# The layer that lights up a black surface

Take a sheet of graphene, one atom thick, and lay it on a polished wafer coated with a transparent film. Then move it to another film, and another, each bending light more strongly than the last: each has a higher refractive index. Every film is a quarter of a wavelength thick, measured inside the film. How does the same sheet look at each stop?

The curves are calculated for light of one colour falling straight down, a sheet that only absorbs, and an idealised silicon that swallows no light. "Contrast" is the share of the bare film's reflection that disappears when the sheet is added. Below zero, the sheet looks brighter than its surroundings.

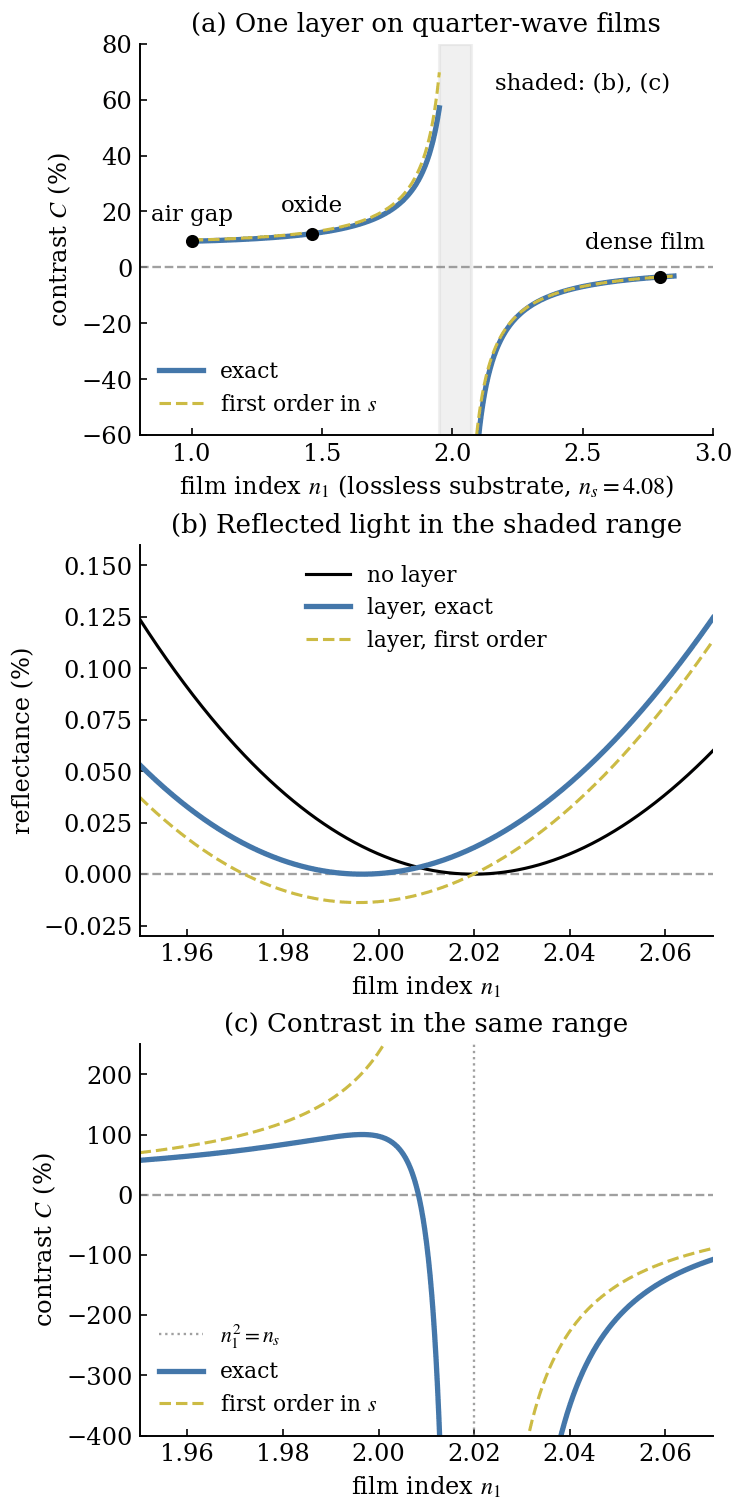

## Three waves meet

The bare film returns two main echoes, one from its top and one from the silicon beneath. At a quarter wavelength they work against each other. On the left of panel (a), the silicon's echo wins. On the right, the top's echo wins, so the combined wave is upside down. Between them lies a film on which the echoes cancel: the black curve in panel (b) touches zero.

The graphene adds a third wave. Light shakes its electrons, and they send out a faint wave of their own, which opposes the silicon's echo and supports the one from the top. Throughout panel (b) this wave hardly changes. What changes is the background it meets.

Follow the sheet from left to right along the blue curve. At first its wave cancels part of the background. Then comes a film where it cancels all of it: the covered patch goes black while the bare film still glimmers. Look straight down to panel (c), where the contrast peaks at that same index. It stops at 100% because no patch can lose more light than it had.

The yellow dashed curve misses this limit. It keeps the interplay between the sheet's wave and the background but leaves out the brightness of the sheet's wave by itself. In panel (b) it therefore dips below zero, to less light than none.

## Weighing the sheet with a black film

Now stop where the black curve touches zero. The bare film reflects nothing, so all the light on the blue curve comes from the graphene: about 0.013% of what arrived. Brightness is the square of wave height, so the height of the sheet's wave is

$$\sqrt{0.00013}\approx0.0114$$

of the incoming wave.

That faint glow reveals how much the sheet absorbs. Being so thin, it sends equal waves up and down. The downward one weakens the light passing through, leaving a wave of height $1-0.0114=0.9886$. The light lost from the forward beam is

$$1-0.9886^2\approx0.023,$$

or about 2.3%. Only 0.013% went back up; nearly all the rest was absorbed in a single layer of atoms. With no reflection from below, the sheet behaves just as it would hanging free in air.

Here the contrast in panel (c) plunges out of sight, though the glow is tiny. The sheet has not become a lamp. Its light is being compared with a background of zero, and at exactly zero the ratio has no meaning.

Farther right, the sheet's wave and the background pull the same way. A layer that absorbs light now makes the surface brighter. The extra reflection is paid for by light that would otherwise have entered the silicon.

## Equally bright, but upside down

One stop remains, between the two dark points in panel (b), where the black and blue curves cross. Covered and bare film are equally bright, and the contrast is zero.

The sheet has not stopped acting. Its wave is twice as high as the background and opposed to it, so the sum is the background turned upside down: $+1-2=-1$. Since the background here is half as high as the sheet's wave, its brightness should be a quarter of the glow we used for weighing. Check the height of the crossing against that.

A camera records only brightness, so it would show the same shade on both sides. Yet the sheet's outline would give it away. No lens draws a perfectly sharp border: there the two opposite waves blur into each other and cancel, leaving a thin dark line. An instrument that compares the timing of wave crests would tell the two areas themselves apart, by the largest difference possible: crests on one side, troughs on the other.